\section*{Upper bound on coarsening in a phase-separated borosilicate glass layer}

\subsection*{Problem}

A model borosilicate glass layer on a silicon wafer has separated into a silica-rich phase A and a borate-rich phase B. A periodic cell of volume $V$ represents the interior of the layer. The layer is held at constant temperature for a time $T=360000\ \mathrm{s}$ (100 h).

\textbf{Data.} All material parameters are assumed values of the model:
\begin{itemize}
\item volume fraction of phase A: $\varphi=0.4$, constant in time;
\item interface energy: $\gamma=0.12\ \mathrm{eV/nm^2}$, isotropic;
\item bulk mobility, equal in both phases: $M=1.5\ \mathrm{nm^5/(eV\,s)}$;
\item initial negative-norm length, defined below: $L_0=1\ \mathrm{nm}$;
\item interface mobility, for part (d) alone: $M_s=8\ \mathrm{nm^6/(eV\,s)}$.
\end{itemize}

\textbf{Definitions.} $\langle\cdot\rangle$ is the average over the cell. $\chi=1$ in A and $\chi=0$ in B; $u=\chi-\varphi$. $E$ is the interface area per volume. The negative-norm length is
\begin{equation}
L=\sup\{\langle u\,\zeta\rangle:\ \zeta\ \text{periodic},\ |\nabla\zeta|\le 1\}.
\end{equation}
Since $u$ is a pure number and $\zeta$ a length, $L$ is a length. The averaged domain length is the inverse root-mean-square interface density,
\begin{equation}
\ell_T=\Big(\frac1T\int_0^T E^2\,dt\Big)^{-1/2}.
\end{equation}

\textbf{Tasks.}
\begin{enumerate}
\item[(a)] Show that $EL\ge c$ and $(dL/dt)^2\le -K\,dE/dt$. Find $c$ and $K$.
\item[(b)] Bound $\int_0^T E^2dt$ from below and $\ell_T$ from above.
\item[(c)] Find the shortest time that the bound allows for $\ell_T=\ell_*=100\ \mathrm{nm}$.
\item[(d)] Replace bulk diffusion by interface diffusion and repeat the bound.
\end{enumerate}

\subsection*{Solution}

\textbf{Premises.} Interfaces are sharp and smooth, and bulk diffusion is quasi-stationary. $E(t)$ is absolutely continuous, so that the energy balance may be integrated over time.

\subsubsection*{(a) The two inequalities}

\textbf{Interpolation.} Let $g_s$ be a Gaussian of standard deviation $s$ per direction, and $u_s=g_s*u$. Split
\begin{equation}
\langle u^2\rangle=\langle u(u-u_s)\rangle+\langle u\,u_s\rangle,\qquad \langle u^2\rangle=\varphi(1-\varphi)\equiv q .
\end{equation}

First term. Because $g_s$ is even and normalised,
\begin{equation}
\langle u(u-u_s)\rangle=\tfrac12\int g_s(\mathbf h)\,\langle|u(\mathbf x)-u(\mathbf x-\mathbf h)|^2\rangle\,d^3h .
\end{equation}
The difference is $0$ or $\pm1$, so its square equals its modulus. A shift by $\mathbf h$ changes $u$ on a volume of at most $\int|\mathbf h\cdot\mathbf n|\,dA$, where $\mathbf n$ is the interface normal. The Gaussian mean of $|\mathbf h\cdot\mathbf n|$ is $s\sqrt{2/\pi}$. Hence the first term is at most $Es/\sqrt{2\pi}$.

Second term. By the definition of $L$ it is at most $L\,\sup|\nabla u_s|$. A constant may be subtracted from $u$ without changing $\nabla u_s$; choose it so that the remainder is $\pm\frac12$. For any unit vector $\mathbf e$,
\begin{equation}
|\mathbf e\cdot\nabla u_s|\le\tfrac12\int|\mathbf e\cdot\nabla g_s|\,d^3h=\frac{1}{s\sqrt{2\pi}} .
\end{equation}

Together, with the minimising choice $s=\sqrt{L/E}$,
\begin{equation}
q\le\frac{1}{\sqrt{2\pi}}\Big(Es+\frac Ls\Big)=\frac{2\sqrt{EL}}{\sqrt{2\pi}}
\quad\Longrightarrow\quad
EL\ge c=\frac{\pi}{2}\,\varphi^2(1-\varphi)^2 .
\label{eq:interp}
\end{equation}
Here $c=0.0905$, a pure number.

Check: flat lamellae of period $P$ have $E=2/P$ and $L=qP/4$, so $EL=q/2=0.120$, which is above $c$.

\textbf{Dissipation.} Let $\mathbf J$ be the volume flux of phase A (a velocity) and $\mu$ the diffusion potential per volume, measured from equilibrium at a flat interface. Then
\begin{equation}
\mathbf J=-M\nabla\mu,\qquad \nabla\cdot\mathbf J=0\ \text{in each phase},\qquad \mu=\gamma\kappa\ \text{on the interface}.
\end{equation}
$\kappa$ is the sum of the principal curvatures, positive for a convex A domain, and $\mathbf n$ points out of A. Conservation gives the normal velocity $v=(\mathbf J_A-\mathbf J_B)\cdot\mathbf n$. The energy balance follows from the divergence theorem:
\begin{equation}
\gamma\frac{dE}{dt}=\frac1V\int\gamma\kappa v\,dA=\frac1V\int\mu v\,dA=\langle\nabla\mu\cdot\mathbf J\rangle=-\frac{\langle|\mathbf J|^2\rangle}{M}.
\end{equation}

For a fixed test function $\zeta$ with $|\nabla\zeta|\le1$,
\begin{equation}
\frac{d}{dt}\langle u\,\zeta\rangle=\langle\mathbf J\cdot\nabla\zeta\rangle\le\langle|\mathbf J|\rangle\le\langle|\mathbf J|^2\rangle^{1/2}.
\end{equation}
Integrate from $t_1$ to $t_2$ with a $\zeta$ that comes within any chosen margin of the supremum at $t_2$. This bounds $L(t_2)-L(t_1)$; a $\zeta$ chosen at $t_1$, with the sign of the inequality reversed, bounds $L(t_1)-L(t_2)$. Therefore, for almost every $t$,
\begin{equation}
\Big(\frac{dL}{dt}\Big)^2\le\langle|\mathbf J|^2\rangle=-K\frac{dE}{dt},\qquad K=M\gamma .
\label{eq:diss}
\end{equation}
Units: $\mathrm{nm^5/(eV\,s)}\times\mathrm{eV/nm^2}=\mathrm{nm^3/s}$. Value: $K=0.180\ \mathrm{nm^3/s}$.

\subsubsection*{(b) The time-averaged bound}

Let $F(T)=\int_0^TE^2dt$. By \eqref{eq:diss} and the Cauchy--Schwarz inequality,
\begin{equation}
|L(T)-L_0|\le\sqrt K\int_0^T E\,\frac{\sqrt{-dE/dt}}{E}\,dt
\le\sqrt{K F(T)}\,\Big(\frac1{E(T)}-\frac1{E(0)}\Big)^{1/2}.
\end{equation}
Write $E=E(T)$ and $F=F(T)$. If $c/E\ge L_0$, then \eqref{eq:interp} gives $L(T)-L_0\ge c/E-L_0\ge0$, so
\begin{equation}
\Big(\frac cE-L_0\Big)^2\le\frac{KF}{E} .
\end{equation}
Expand, drop the positive term $L_0^2$ on the left, and multiply by $E$:
\begin{equation}
\frac{c^2}{E}\le KF+2cL_0 .
\label{eq:key}
\end{equation}
If instead $c/E<L_0$, then $c^2/E<cL_0$ and \eqref{eq:key} holds as well.

Since $dF/dT=E^2$, \eqref{eq:key} becomes a differential inequality:
\begin{equation}
(KF+2cL_0)^2\,\frac{dF}{dT}\ge c^4 .
\end{equation}
Integrate from $F(0)=0$:
\begin{equation}
\boxed{\;\int_0^TE^2\,dt\ \ge\ \frac cK\,(Y-2L_0),\qquad Y=\big(3KcT+8L_0^3\big)^{1/3}\;}
\label{eq:bound}
\end{equation}

For $KcT\gg L_0^3$ the right side tends to $3^{1/3}c^{4/3}K^{-2/3}\,T^{1/3}$.

\textbf{Length.} Use $3KcT=Y^3-8L_0^3$ and divide by the factor $Y-2L_0$:
\begin{equation}
\ell_T^2\le\frac{Y^2+2L_0Y+4L_0^2}{3c^2}\equiv\ell_{\max}^2 .
\label{eq:length}
\end{equation}
For large $T$, $\ell_{\max}$ grows as $T^{1/3}$. A power law $\ell_T\propto T^{a}$ at large $T$ thus requires $a\le1/3$: in this time-averaged sense coarsening is no faster than $t^{1/3}$.

\textbf{Numbers.}
\begin{equation}
Y=26.0\ \mathrm{nm},\qquad
\int_0^TE^2dt\ge12.1\ \mathrm{s/nm^2},\qquad
\ell_T\le173\ \mathrm{nm}.
\end{equation}

\textbf{Sharpness of the constant.} Let both inequalities of part (a) hold as equalities. Then $E=c/L$ and $dL/dt=Kc/L^2$, so
\begin{equation}
L^3=L_0^3+3Kct,\qquad \int_0^TE^2dt=\frac cK\,[L(T)-L_0] .
\end{equation}
With the data this integral is $12.6\ \mathrm{s/nm^2}$, above the bound. The ratio of the two tends to 1 as $T\to\infty$. From the two inequalities alone, the factor in front of $T^{1/3}$ therefore cannot be improved.

\subsubsection*{(c) Shortest time for a given averaged length}

$\ell_{\max}$ increases with $Y$, and $Y$ increases with $T$. So $\ell_T=\ell_*$ requires $\ell_{\max}(T)\ge\ell_*$. Setting \eqref{eq:length} equal to $\ell_*^2$ gives a quadratic equation with the root
\begin{equation}
Y_*=-L_0+\sqrt{3c^2\ell_*^2-3L_0^2},\qquad
T_{\min}=\frac{Y_*^3-8L_0^3}{3Kc},
\end{equation}
valid for $\ell_*>2L_0/c=22.1\ \mathrm{nm}$, a condition that $\ell_*=100\ \mathrm{nm}$ meets. Units: $\mathrm{nm^3}/(\mathrm{nm^3/s})=\mathrm{s}$. The values are
\begin{equation}
Y_*=14.6\ \mathrm{nm},\qquad T_{\min}=17.6\ \mathrm{h}.
\end{equation}
No evolution of the model that starts from $L_0=1\ \mathrm{nm}$ reaches $\ell_T=100\ \mathrm{nm}$ earlier, whatever the initial domain shapes.

The full bound $\ell_{\max}$ for bulk diffusion lies above its large-$T$ limit $(3KcT)^{1/3}/(\sqrt3\,c)$ and approaches it as $T$ grows; both are plotted against the holding time for $\varphi=0.4$, $K=0.180\ \mathrm{nm^3/s}$ and $L_0=1\ \mathrm{nm}$. At short times the full bound levels off, because of the initial length $L_0$. It crosses $\ell_*$ at $T_{\min}$, while the limit alone crosses $\ell_*$ later and would overstate the shortest time.

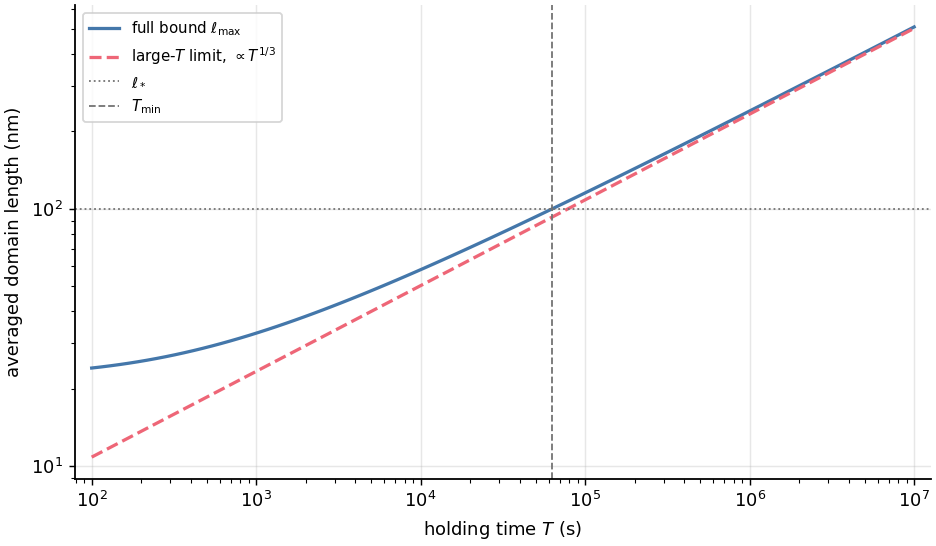

\subsubsection*{(d) Interface diffusion}

The bulk flux is now zero. A tangential flux $\mathbf J_s=-M_s\nabla_s\mu$ (area per time) runs along the interface, and $v=-\nabla_s\cdot\mathbf J_s$. Integration by parts on the closed interfaces gives
\begin{equation}
\gamma\frac{dE}{dt}=-\frac1V\int\frac{|\mathbf J_s|^2}{M_s}\,dA,\qquad
\Big|\frac{dL}{dt}\Big|\le\frac1V\int|\mathbf J_s|\,dA\le\Big(\frac EV\int|\mathbf J_s|^2dA\Big)^{1/2}.
\end{equation}
The last step is the Cauchy--Schwarz inequality; it supplies the extra factor $E$:
\begin{equation}
\Big(\frac{dL}{dt}\Big)^2\le-K_s\,E\,\frac{dE}{dt},\qquad K_s=M_s\gamma=0.960\ \mathrm{nm^4/s}.
\end{equation}

The matching average is cubic. With $H=\int_0^TE^3dt$,
\begin{equation}
|L(T)-L_0|\le\sqrt{K_s}\int_0^TE^{3/2}\,\frac{\sqrt{-dE/dt}}{E}\,dt\le\sqrt{\frac{K_sH}{E(T)}} .
\end{equation}
The steps that led to \eqref{eq:key} give $c^2/E\le K_sH+2cL_0$. Now $dH/dT=E^3$, and integration yields
\begin{equation}
\boxed{\;\int_0^TE^3\,dt\ \ge\ \frac c{K_s}\Big[\big(4K_sc^2T+16L_0^4\big)^{1/4}-2L_0\Big]\;}
\end{equation}
This grows as $T^{1/4}$ for large $T$. The inverse cubic-mean density $(H/T)^{-1/3}$ is then bounded by a multiple of $T^{1/4}$, so coarsening is on average no faster than $t^{1/4}$.

With the data,
\begin{equation}
\int_0^TE^3dt\ge0.784\ \mathrm{s/nm^3},\qquad
(H/T)^{-1/3}\le77.2\ \mathrm{nm}.
\end{equation}

\subsubsection*{Results for the model layer}

\begin{itemize}
\item Bulk diffusion, $T=360000\ \mathrm{s}$: $\ell_T\le173\ \mathrm{nm}$; exponent at most $1/3$.
\item Bulk diffusion, $\ell_T=100\ \mathrm{nm}$: at least 17.6 h.
\item Interface diffusion, $T=360000\ \mathrm{s}$: inverse cubic-mean density at most $77.2\ \mathrm{nm}$; exponent at most $1/4$.
\end{itemize}